# Resonant step sizes of Verlet and implicit midpoint

**Setting and conventions.** One degree of freedom, mass-weighted coordinate $q$, momentum $p$, $\dot q=p$, $\dot p=-V'(q)$. The potential is smooth, with a minimum at $q=0$:

$$V'(q)=\omega^2q+\kappa q^2+\mu q^3+O(q^4),\qquad \omega>0 .$$

The step is $h$. Abbreviations: $\Omega=\omega h$, $k=h^2\kappa$, $g=h^2\mu$. An $n$:1 resonance, $n\ge3$, means that the linearised step rotates the phase plane by $\theta=2\pi/n$. "Stable" means that orbits started close enough to the fixed point $q=p=0$ stay as close as desired for all steps.

**Result.**

| | Verlet | implicit midpoint |
|---|---|---|
| $n$:1 resonance at $\Omega=$ | $2\sin(\pi/n)$ | $2\tan(\pi/n)$ |
| $n=3$ | $\sqrt3$ | $2\sqrt3$ |
| unstable there if | $\kappa\neq0$ | $\kappa\neq0$ |
| $n=4$ | $\sqrt2$ | $2$ |
| unstable there if | $0<\mu<2\kappa^2/\omega^2$ | $\kappa^2/\omega^2<\mu<2\kappa^2/\omega^2$ |

At $n=4$ the fixed point is stable for $\mu$ outside the closed interval. The endpoints are left undecided.

**Schemes.** Verlet, in positions:

$$q_{j+1}-2q_j+q_{j-1}=-h^2V'(q_j).$$

Implicit midpoint, with $m_j=(q_j+q_{j+1})/2$:

$$q_{j+1}-q_j=\tfrac h2(p_j+p_{j+1}),\qquad p_{j+1}-p_j=-hV'(m_j).$$

The implicit equation is solved on the branch that contains $m=0$.

## Route A: iterate the map $n$ times

**1. A common form.** For implicit midpoint set $x_j=q_j+\tfrac h2p_j$. The scheme gives $m_j=q_j+\tfrac h2p_j-\tfrac{h^2}{4}V'(m_j)$, so

$$x_j=m_j+\tfrac{h^2}{4}V'(m_j).$$

The same step read backwards gives $x_{j-1}=q_j-\tfrac h2p_j$. Hence $x_j+x_{j-1}=2q_j$. Adding this to $x_{j+1}+x_j=2q_{j+1}$ yields

$$\tfrac14\,(x_{j+1}+2x_j+x_{j-1})=m(x_j) .$$

With $s=1+\Omega^2/4$, inversion of $x=sm+\tfrac{k}{4}m^2+\tfrac{g}{4}m^3+O(m^4)$ gives

$$m=\frac xs-\frac{k}{4s^3}x^2+\Big(\frac{k^2}{8s^5}-\frac{g}{4s^4}\Big)x^3+O(x^4).$$

For Verlet take $x_j=q_j$. Both schemes now read

$$x_{j+1}+x_{j-1}=2c\,x_j+f(x_j),\qquad f(x)=ax^2+bx^3+O(x^4),$$

| | $c$ | $a$ | $b$ |
|---|---|---|---|
| Verlet | $1-\Omega^2/2$ | $-k$ | $-g$ |
| midpoint | $2/s-1$ | $-k/s^3$ | $k^2/(2s^5)-g/s^4$ |

The pair $(x_{j-1},x_j)$ is a smooth invertible function of $(q_j,p_j)$ near the origin, so stability is the same in either pair.

**2. Rotation.** The map $T:(x,y)\mapsto(y,\,-x+2cy+f(y))$ has Jacobian determinant 1. Its linear part has trace $2c$, so for $|c|<1$ the eigenvalues are $e^{\pm i\theta}$ with $\cos\theta=c$.

- Verlet: $\sin^2(\theta/2)=(1-c)/2=\Omega^2/4$.
- Midpoint: $\tan^2(\theta/2)=(1-c)/(1+c)=s-1=\Omega^2/4$.

Setting $\theta=2\pi/n$ gives $\Omega=2\sin(\pi/n)$ and $\Omega=2\tan(\pi/n)$.

**3. Third iterate, $n=3$.** Here $c=-\tfrac12$. Start from $x_0=x$, $x_1=y$:

$$x_2=-x-y+f(y),\quad x_3=x-f(y)+f(x_2),\quad x_4=y-f(x_2)+f(x_3).$$

To second order,

$$x_3-x=a(x^2+2xy),\qquad x_4-y=-a(2xy+y^2).$$

These are $\partial K/\partial y$ and $-\partial K/\partial x$ for

$$K_3=a\,xy(x+y).$$

**4. Fourth iterate, $n=4$.** Here $c=0$:

$$x_2=-x+f(y),\quad x_3=-y+f(x_2),\quad x_4=x-f(y)+f(x_3),\quad x_5=y-f(x_2)+f(x_4).$$

Insert $x_2=-x+ay^2+O(3)$ and $x_3=-y+ax^2+O(3)$. The quadratic terms cancel, leaving

$$x_4-x=-2a^2x^2y-2by^3,\qquad x_5-y=2a^2xy^2+2bx^3$$

to third order. The generating function is

$$K_4=-a^2x^2y^2-\tfrac b2(x^4+y^4).$$

**5. Instability criterion.** In polar coordinates write $K_n=r^nS(\varphi)$. One application of $T^n$ gives

$$\Delta r=r^{n-1}S'(\varphi)+O(r^n),\qquad \Delta\varphi=-n\,r^{n-2}S(\varphi)+O(r^{n-1}).$$

Let $S(\varphi_*)=0$ and $S'(\varphi_*)>0$. In a narrow cone about $\varphi_*$, at small $r$, the angular step at both edges points inwards and $r$ grows by at least $\tfrac12S'(\varphi_*)r^{n-1}$. An orbit in the cone therefore stays in it until it reaches a fixed radius, however small its initial radius. The fixed point is unstable.

**6. Apply it.**

- $n=3$, $a\ne0$: $K_3$ vanishes on three distinct lines. All zeros of the periodic function $S$ are simple, so their slopes alternate in sign and a zero with $S'>0$ exists. Unstable. In both schemes $a\neq0$ means $\kappa\ne0$.
- $n=4$: with $u=x^2\ge0$, $v=y^2\ge0$, $-K_4=a^2uv+\tfrac b2(u^2+v^2)$. For $-a^2<b<0$ it vanishes at two distinct positive ratios $v/u$. The zeros of $S$ are simple, and the fixed point is unstable.
- For $b>0$ or $b<-a^2$, $K_4$ is definite. Its level curves are closed, and the frequency of its flow grows as the square of the amplitude. Moser's twist theorem for smooth area-preserving maps then supplies invariant closed curves arbitrarily close to the fixed point. Stable.

For Verlet the unstable range is $0<g<k^2$. For midpoint, $s=2$ makes $b$ a positive multiple of $k^2/4-g$ and $a^2+b$ a positive multiple of $k^2/2-g$, so the range is $k^2/4<g<k^2/2$. Inserting $h^2=2/\omega^2$ for Verlet and $h^2=4/\omega^2$ for midpoint gives the intervals for $\mu$ in the result.

## Route B: slow amplitude of an oscillation

**1. Operator form.** Let $E$ shift $j$ by one and let $B=(1+E)/2$. For midpoint, $m=Bq$, $(E-1)q=hBp$ and $(E-1)p=-hV'(m)$. Thus $(E-1)^2m=-h^2B^2V'(m)$. Multiply by $E^{-1}$. With $u=q$ for Verlet and $u=m$ for midpoint,

$$(E-2+E^{-1})u=-h^2M\,V'(u),$$

where $M=1$ for Verlet and $M=(E+2+E^{-1})/4$ for midpoint. On $e^{i\varphi j}$, $M$ acts as $w(\varphi)=1$ or $w(\varphi)=\cos^2(\varphi/2)$. The linear operator $L=E-2+E^{-1}+\Omega^2M$ acts as

$$D(\varphi)=-4\sin^2(\varphi/2)+\Omega^2w(\varphi).$$

**2. Resonant steps.** A linear oscillation $e^{i\theta j}$ needs $D(\theta)=0$. This is $2\sin(\theta/2)=\Omega$ for Verlet and $2\tan(\theta/2)=\Omega$ for midpoint. At $\theta=2\pi/n$ the resonant steps follow.

**3. Amplitude equation.** Put $u_j=Ae^{i\theta j}+\bar Ae^{-i\theta j}+u^{(2)}_j+\dots$ with $A$ small and slowly varying in $j$. Since $D(\theta)=0$, the first term contributes $-iD'(\theta)A'e^{i\theta j}$ to $Lu$, to leading order in the slow rate. The nonlinear equation is

$$Lu=-M(ku^2+gu^3).$$

Terms proportional to $e^{i\theta j}$ must balance, or the corrections would grow with $j$.

**4. $n=3$.** Because $e^{-2i\theta j}=e^{i\theta j}$, $u^2$ contains $\bar A^2e^{i\theta j}$. The balance is $-iD'A'=-w(\theta)k\bar A^2$.

- Verlet: $D'=-\sqrt3$, $w=1$.
- Midpoint: $D'=-4\sqrt3$, $w=\tfrac14$.

So $A'=i\Gamma\bar A^2$, with $\Gamma=-w(\theta)k/D'(\theta)$, a positive multiple of $k$ in both schemes. With $A=\rho e^{i\psi}$,

$$\rho'=\Gamma\rho^2\sin3\psi,\qquad \psi'=\Gamma\rho\cos3\psi .$$

On the ray $\sin3\psi=\operatorname{sign}\Gamma$ the phase is constant and $\rho'=|\Gamma|\rho^2$. Every initial $\rho>0$ on this ray grows: the origin is unstable if $\kappa\neq0$.

**5. $n=4$, second order.** Now $\theta=\pi/2$ and

$$u^2=2|A|^2+(-1)^j(A^2+\bar A^2)$$

at leading order. Neither part is resonant. Dividing by $D(0)=\Omega^2$ and $D(\pi)=-4+\Omega^2w(\pi)$:

- Verlet, $\Omega^2=2$: $u^{(2)}=-k|A|^2+\tfrac k2(-1)^j(A^2+\bar A^2)$.
- Midpoint, $\Omega^2=4$: $u^{(2)}=-\tfrac k2|A|^2$, since $w(\pi)=0$.

**6. $n=4$, third order.** Collect $e^{i\theta j}$ in $2ku^{(1)}u^{(2)}+g(u^{(1)})^3$, where $u^{(1)}$ is the leading oscillation. With $D'=-2$, $w=1$ for Verlet and $D'=-4$, $w=\tfrac12$ for midpoint,

$$\text{Verlet:}\quad 2iA'=(k^2-3g)|A|^2A-(k^2+g)\bar A^3,$$

$$\text{midpoint:}\quad 8iA'=(k^2-3g)|A|^2A-g\bar A^3 .$$

Both have the form $A'=-i(P|A|^2A+Q\bar A^3)$ with real $P,Q$, hence

$$\rho'=-Q\rho^3\sin4\psi,\qquad \psi'=-\rho^2(P+Q\cos4\psi),$$

and $\rho^4(P+Q\cos4\psi)$ is conserved.

- $|P|>|Q|$: the bracket has no zero, so $\rho$ stays bounded by a multiple of its initial value. Stable.
- $|P|<|Q|$: on a ray with $\cos4\psi=-P/Q$ and $Q\sin4\psi<0$, $\psi$ is constant and $\rho$ grows. Unstable.

Up to positive factors, $P^2-Q^2$ is $g(g-k^2)$ for Verlet and $(k^2/4-g)(k^2/2-g)$ for midpoint. It is negative for $0<g<k^2$ and for $k^2/4<g<k^2/2$, respectively. Since $g/k^2=\mu\omega^2/(\kappa^2\Omega^2)$ for $\kappa\ne0$, the intervals for $\mu$ follow.

## Worked case: a model Si–H stretch

Treat the Si–H stretch on a hydrogen-terminated silicon surface as a single Morse oscillator with an assumed harmonic wavenumber of 2000 cm$^{-1}$. Then $\omega=2\pi c_0\tilde\nu$, where $c_0$ is the speed of light and $\tilde\nu$ the wavenumber. The period is 16.7 fs.

| $n$ | Verlet $h$ / fs | midpoint $h$ / fs |
|---|---|---|
| 3 | 4.60 | 9.20 |
| 4 | 3.75 | 5.31 |

For $V=D_e(1-e^{-\beta q})^2$ with $D_e,\beta>0$,

$$\omega^2=2D_e\beta^2,\qquad \kappa=-3D_e\beta^3,\qquad \mu=\tfrac73D_e\beta^4 .$$

Here $\kappa\neq0$, so both schemes are unstable at $n=3$. The ratio $\mu\omega^2/\kappa^2$ is 0.519, whatever $D_e$ and $\beta$, and lies between 0 and 1. At $n=4$ Verlet is therefore unstable and implicit midpoint stable for this model.

The growth coefficient $\rho'/\rho^3$ on a growing ray of Route B's amplitude equation, in units of $\kappa^2/\omega^4$, is plotted against $\mu\omega^2/\kappa^2$ for $\kappa\neq0$ at the $n=4$ resonance of each scheme; it is set to zero where no such ray exists. Here $\rho$ is the amplitude $|A|$ in $q$ for Verlet and in $m$ for midpoint. The coefficient is positive between 0 and 2 for Verlet but only between 1 and 2 for midpoint, so the Morse value 0.519 lies in the unstable range of Verlet alone.

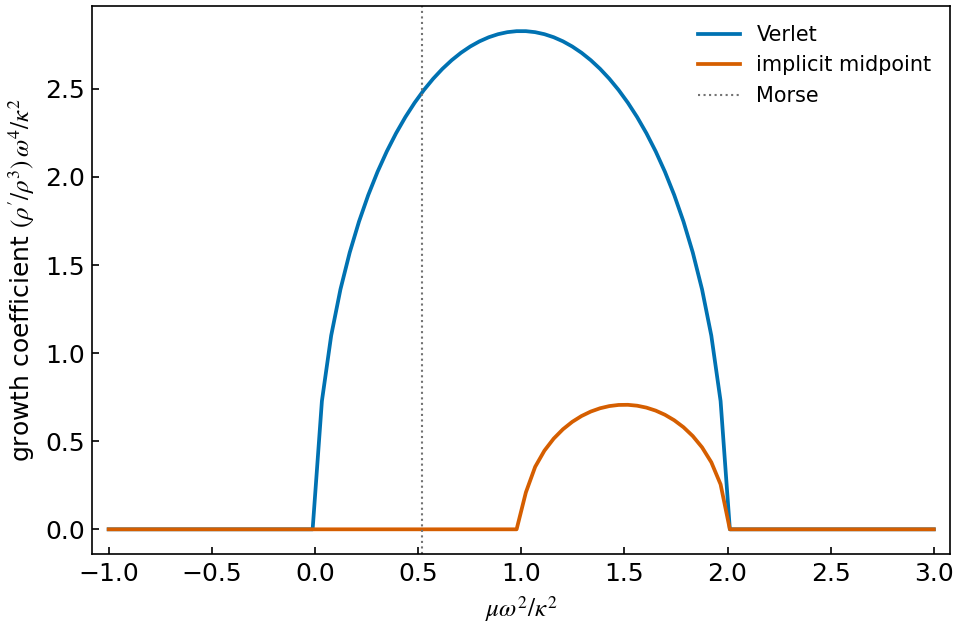

## What each route assumes

**Both.** One degree of freedom, constant $h$, a smooth potential with $\omega>0$, exact arithmetic, and the implicit equation solved exactly on the branch through the origin. The verdicts concern small neighbourhoods of the fixed point at exact resonance.

**Route A.** It uses the area-preserving form of $T$ and its Taylor expansion to the order of the first nonzero term of $T^n-1$. The cone argument controls the remainder and proves instability of the full map. Stability at $n=4$ rests on Moser's theorem.

**Route B.** It assumes a small amplitude that varies slowly over one step, and it truncates the expansion at the first resonant term. Its stability verdicts are those of the amplitude equation. Carrying them over to the full map requires control of the remainder, which Route A supplies.